# The residual dimple of a conformally filled inner spacer

**Lecturer:** An inner spacer is the plug of dielectric left in a cavity between two stacked sheets after a film has been deposited over the stack and etched back. We want the shape of its outer face. Take a cross-section in the $(x,y)$ plane, with nothing varying along the third direction. The ends of the sheets lie in the plane $x=0$ and face open space at $x>0$. The solid fills $x\le 0$ apart from one cavity, which occupies $-L<x\le 0$, $|y|<a$. The cavity has opening $h=2a$, depth $L$ and two sharp corners at its mouth, $A_\pm=(0,\pm a)$. A recess is measured from the plane $x=0$ and counts as positive into the cavity.

**Student:** I can't calculate with the words "conformal" and "isotropic". What do they mean here?

**Lecturer:** They stand for the first two of three premises.

1. A conformal film of thickness $T$ occupies every point outside the solid whose distance from the solid is at most $T$. The points farther away are gas.
2. An isotropic etch of amount $E$ removes every film point that can be reached from that gas along a path through the film shorter than $E$. The solid is not etched, and no path may cross it.
3. The film is homogeneous. Where two growth fronts have met, the seam is sealed and etches like the rest of the film.

## Problem 1. The surface after deposition

**Lecturer:** For $T\ge a$, find the surface $x=g(y)$ of the film. Find also the condition on $L$ under which the back wall of the cavity has no effect on that surface.

### Solution

**Student:** A point inside the cavity is at distance $a-|y|$ from the nearer sheet. That is at most $a$, hence at most $T$, so the cavity is full. Then the film should be flat, with its surface at $x=T$.

**Lecturer:** The cavity is full, but the flat surface does not follow. For a point with $x>0$ and $|y|\ge a$, the nearest solid is the end of a sheet, at distance $x$, and there the surface is indeed $x=T$. In front of the opening there is no solid at $x=0$. The nearest point of a sheet is then a corner, at distance $\sqrt{x^2+(a-|y|)^2}$. Setting this distance equal to $T$ gives

$$
g(y)=\begin{cases}\sqrt{T^2-(a-|y|)^2}, & |y|\le a,\\ T, & |y|\ge a.\end{cases}\tag{1}
$$

The surface in front of the opening consists of two circular arcs of radius $T$, centred on $A_+$ and $A_-$. They meet on the axis $y=0$ in a cusp

$$
C=(x_c,0),\qquad x_c=\sqrt{T^2-a^2}.\tag{2}
$$

The film therefore has a notch, whose tip lies $T-x_c$ below the flat part.

**Student:** You have left out the back wall. It grows film too.

**Lecturer:** Its distance from a point in front of the opening is $x+L$, so its film extends to $x=T-L$. The smallest value of $g$ is $x_c$, and the film from the back wall stays behind the surface (1) if $T-L<x_c$. We take this as a further premise:

$$
L>T-x_c .\tag{3}
$$

## Problem 2. The shortest way into the cavity

**Lecturer:** Take a point $P$ inside the filled cavity. Find the length of the shortest etch path from the gas to $P$.

### Solution

**Student:** For a point on the axis I expect the path to start at the cusp. But a point close to the upper sheet lies behind the upper arc, so its path should start somewhere on that arc.

**Lecturer:** We can compare all starting points. By symmetry take $P$ in the upper half and write $P=(-u,\,a-v)$, with $u\ge0$ and $0\le v\le a$. The nearest gas borders on the film surface, so we minimise the distance from $P$ to a surface point $Q$. A point $Q$ in the lower half is no nearer to $P$ than its mirror image in the upper half, which leaves the upper flat part and the upper arc.

On the flat part $Q=(T,y_Q)$ with $y_Q\ge a$, and

$$
|PQ|^2=(T+u)^2+(y_Q-a+v)^2 .
$$

This is smallest at $y_Q=a$, where the arc begins. On the arc write

$$
Q=(T\cos\theta,\;a-T\sin\theta),\qquad 0\le\theta\le\theta_c,\qquad \sin\theta_c=\frac aT ,
$$

so that $\theta=0$ is the junction with the flat part and $\theta=\theta_c$ is the cusp. Then

$$
|PQ|^2=(T\cos\theta+u)^2+(v-T\sin\theta)^2=T^2+u^2+v^2+2T(u\cos\theta-v\sin\theta).
$$

Now differentiate with respect to $\theta$.

**Student:** I get

$$
\frac{d\,|PQ|^2}{d\theta}=-2T\,(u\sin\theta+v\cos\theta).
$$

Since $\theta_c\le\pi/2$, neither term in the bracket is negative. The distance does not increase anywhere on the way to the cusp, so the cusp is the nearest point even when $P$ is next to a sheet. But that is a straight-line distance. A sheet could be in the way.

**Lecturer:** Both $C$ and $P$ lie in the strip $|y|<a$, $x>-L$. The strip is convex and contains no solid, so the segment $CP$ is unobstructed. The segment also has $x\le x_c$ throughout, so it runs through film. No path is shorter than the straight one, and the shortest etch path to a cavity point $(x,y)$ has the length

$$
\rho(x,y)=\sqrt{(x_c-x)^2+y^2}.\tag{4}
$$

Within the cavity the etch front is thus a circle spreading from the cusp.

## Problem 3. The face after the etch-back

**Lecturer:** Show that $E=T$ is the smallest etch that clears the ends of the sheets. Find the face of the spacer after this etch, and its recess at the centre.

### Solution

**Student:** Every gas point is farther than $T$ from the solid, so an etch with $E<T$ leaves the sheet ends covered. A film point with $x>0$ is at the distance $g(y)-x<T$ from the surface along the $x$ direction, so $E=T$ removes all film outside the cavity. But if I add $T$ and then take away $T$, I should be back where I started, with an empty cavity.

**Lecturer:** The cavity was filled from its walls, whereas the etch has to enter from the cusp. By (4), a cavity point survives if $\rho\ge T$. Since $x_c-x\ge0$ in the cavity, this condition reads $x\le x_c-\sqrt{T^2-y^2}$. The recess of the face at height $y$ is therefore

$$
r(y)=\sqrt{T^2-y^2}-x_c,\qquad |y|\le a.\tag{5}
$$

At $y=\pm a$ it vanishes, by (2). The face is a circular arc of radius $T$, centred on the former cusp and passing through both corners. Its deepest point is on the axis, and the depth $d=r(0)$ of this dimple is

$$
\boxed{\,d=T-\sqrt{T^2-\frac{h^2}{4}}\,}\tag{6}
$$

The spacer is $L$ thick next to the sheets and $L-d$ thick at the centre.

**Student:** That is the notch depth $T-x_c$ from Problem 1. The etch has just shifted the surface by $T$, and Problem 2 was unnecessary.

**Lecturer:** A shift gives the right values at the centre and at the corners, and wrong values in between. By (1), the shifted notch would have the depth

$$
n(y)=T-\sqrt{T^2-(a-y)^2},\qquad 0\le y\le a .
$$

Both $n$ and $r$ fall from $d$ at $y=0$ to zero at $y=a$. Their second derivatives, however, are

$$
n''=\frac{T^2}{[T^2-(a-y)^2]^{3/2}}>0,\qquad r''=-\frac{T^2}{(T^2-y^2)^{3/2}}<0 .
$$

So $n$ lies below the straight line joining the common end values, and $r$ lies above it. For $0<y<a$ the dimple is deeper than the shifted notch: the etch turns a pointed notch into a rounded hollow.

**Student:** Formula (6) does not contain $L$. It would give me a dimple deeper than the cavity.

**Lecturer:** Condition (3) excludes that, because it says $L>d$. If instead $L\le d$, the film from the back wall sets the surface on the axis, at $x=T-L$. An etch of amount $T$ along the axis then arrives at $x=-L$, and the spacer has no thickness left at its centre.

**Student:** And if the film is slightly thinner than $h/2$? The square root becomes imaginary.

**Lecturer:** For $T<a$ the two fronts do not meet. Every point of the axis with $x>T-L$ is farther than $T$ from both sheets and from the back wall, so a slit of gas stays open down to $x=T-L$. The etch starts from the bottom of that slit and again reaches the back wall. At $T=a$ the slit has closed, premise 3 seals it, and (6) gives $d=a$: the face is a semicircle. The range of (6) is thus $T\ge h/2$ and $L>d$, under the three premises.

## Problem 4. Thick films

**Lecturer:** Find the limiting form of $d$ for thick films and the relative error of that form. Then find the film thickness needed to keep the dimple within a prescribed depth $d_*$.

### Solution

**Student:** Multiplying (6) above and below by $T+x_c$ gives

$$
d=\frac{a^2}{T+x_c}.\tag{7}
$$

For $T\gg a$ the ratio $x_c/T$ tends to 1, so $d$ approaches

$$
d_0=\frac{a^2}{2T}=\frac{h^2}{8T}.\tag{8}
$$

That is simpler than (6). Why shouldn't I use it for every film that closes the cavity?

**Lecturer:** Work out what it omits. Squaring $T-d=x_c$ gives $(T-d)^2=T^2-a^2$, or

$$
2Td=a^2+d^2 .\tag{9}
$$

Division by $2T$ gives $d=d_0+d^2/(2T)$, and hence

$$
\frac{d-d_0}{d}=\frac{d}{2T}.\tag{10}
$$

The thick-film form underestimates the dimple at every thickness. By (7), $d\le a^2/T$, so the relative error is at most $h^2/(8T^2)$ and tends to zero for thick films. At $T=h/2$, on the other hand, $d=T$, and (8) gives half the true depth.

**Student:** Then I deposit a film thick enough to get rid of the dimple.

**Lecturer:** The denominator of (7) increases with $T$, so the dimple does shrink steadily. But $d>d_0>0$, so no finite thickness makes the face flat. You can meet a tolerance $d\le d_*$, with $0<d_*\le h/2$. Solving (9) for $T$ gives the requirement

$$
T\ge T_*=\frac{h^2}{8d_*}+\frac{d_*}{2}.\tag{11}
$$

## Problem 5. Over-etch and sensitivity

**Lecturer:** Let the etch exceed the film thickness, $E>T$, with $L>E-x_c$ so that the back wall stays covered. Find the recess at the centre and next to the sheets. Then find how the centre recess responds to small changes of $E$, $T$ and $h$.

### Solution

**Student:** The path length (4) does not depend on how long I etch. I replace the survival condition by $\rho\ge E$ and obtain the recess $\sqrt{E^2-y^2}-x_c$. At the centre and next to the sheets this is

$$
r_0=E-x_c=d+(E-T),\qquad r_w=\sqrt{E^2-a^2}-x_c .\tag{12}
$$

Their difference, the sag of the face, is

$$
s=r_0-r_w=E-\sqrt{E^2-a^2},\qquad \frac{ds}{dE}=1-\frac{E}{\sqrt{E^2-a^2}}<0 .\tag{13}
$$

So over-etching flattens the face. Doesn't that do the job of a thicker film?

**Lecturer:** The sag (13) equals the dimple (6) of a film of thickness $E$, so the shape is the same. The position differs, because the whole face now lies deeper by $r_w$. The centre recedes by the full over-etch $E-T$, and the face flattens because its edges recede faster still. The smallest thickness of the spacer, $L-r_0$, decreases.

For the sensitivities, differentiate $r_0=E-\sqrt{T^2-h^2/4}$ with the other two variables held fixed. For $T>h/2$,

$$
\frac{\partial r_0}{\partial E}=1,\qquad \frac{\partial r_0}{\partial T}=-\frac{T}{x_c},\qquad \frac{\partial r_0}{\partial h}=\frac{h}{4x_c}.\tag{14}
$$

**Student:** The second one exceeds 1 in magnitude. How can a change in film thickness move the face by more than the change itself?

**Lecturer:** The face is positioned by the cusp, and the cusp is the intersection of two arcs. Each arc advances by $dT$ along its own normal, which makes the angle $\theta_c$ with the axis. Their intersection then advances by $dT/\cos\theta_c=(T/x_c)\,dT$. As $T$ approaches $h/2$ from above, $x_c$ tends to zero, and the sensitivities to both $T$ and $h$ grow without bound.

## Problem 6. A 10 nm cavity with a 6 nm nitride film

**Lecturer:** A cavity with an opening of 10 nm is filled with 6 nm of nitride. Treat the nitride as a model film obeying the three premises, and take an assumed cavity depth of 8 nm. The results are those of this model.

(a) Find the dimple and the centre thickness of the spacer for $E=T$, and compare with the thick-film form.

(b) Find the film thickness that limits the dimple to 1 nm.

(c) Find the effect of an over-etch of 1 nm on the 6 nm film, and the sensitivities of the centre recess.

### Solution

**Student:** For (a), half the opening is $a$ = 5.0 nm, which is less than $T$, so the cavity closes. By (2) the cusp stands at $x_c$ = 3.32 nm in front of the sheet ends. Equation (6) then gives $d$ = 2.68 nm. This is less than $L$, so (3) is satisfied, and the spacer is 5.32 nm thick at its centre. But the film is thicker than the cavity needs for closing. I would still have expected (8) to serve.

**Lecturer:** It gives $d_0$ = 2.08 nm, which by (10) is too small by 22.4 %. The error is set by $d/(2T)$, and closing the cavity does no more than bring that ratio down to 1/2. For the same opening and increasing thickness, each with $E=T$, the two formulas compare as follows.

| $T$ (nm) | $d$ from (6) (nm) | $d_0$ from (8) (nm) | $(d-d_0)/d$ (%) |
|---|---|---|---|
| 6 | 2.68 | 2.08 | 22.4 |
| 8 | 1.76 | 1.56 | 11.0 |
| 12 | 1.09 | 1.04 | 4.55 |
| 24 | 0.527 | 0.521 | 1.10 |

The shifted notch would also mislead you. Halfway between the axis and a sheet, at $y=a/2$, it gives a depth of 0.546 nm for the 6 nm film, whereas the face (5) is recessed by 2.14 nm.

**Student:** For (b), equation (11) gives $T_*$ = 13 nm, more than twice the present film. The etch-back has to grow to the same amount.

The film thickness $T$ increases in the plot from $h/2$ = 5.0 nm, where the cavity just closes, to 24 nm, with the opening fixed at 10 nm and $E=T$ throughout. The dimple (6) starts at twice the thick-film form (8), falls steeply at first and then approaches that form from above. It reaches the tolerance $d_*$ = 1 nm at $T_*$ = 13 nm and shrinks only slowly beyond that.

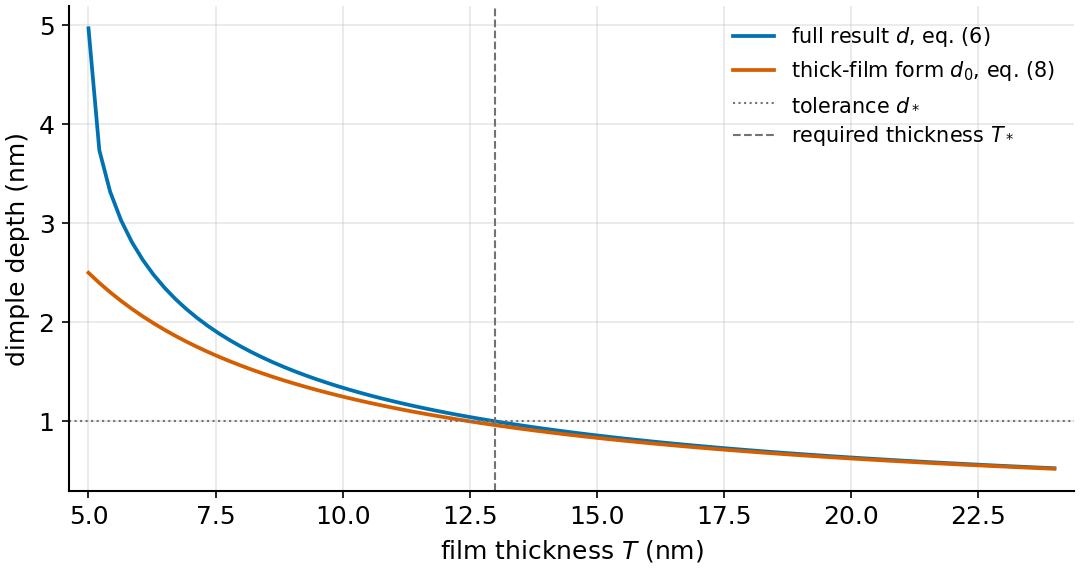

For (c), the etch is $E$ = 7.0 nm. By (12) the centre recess is 3.68 nm and the recess next to the sheets is 1.58 nm. The sag falls from 2.68 nm to 2.10 nm, but the centre thickness falls too, from 5.32 nm to 4.32 nm. The back wall stays covered.

**Lecturer:** At that fixed etch, (14) gives $\partial r_0/\partial T$ = −1.81 and $\partial r_0/\partial h$ = 0.754. A small loss of film thickness therefore deepens the centre by 1.81 times that loss, and a small widening of the opening deepens it by 0.754 times the widening.

By (12), the centre recess is smallest for the least etch that clears the sheet ends, which is $E=T$. For the 10 nm cavity with its 6 nm film, that smallest recess is the residual dimple of **2.68 nm**.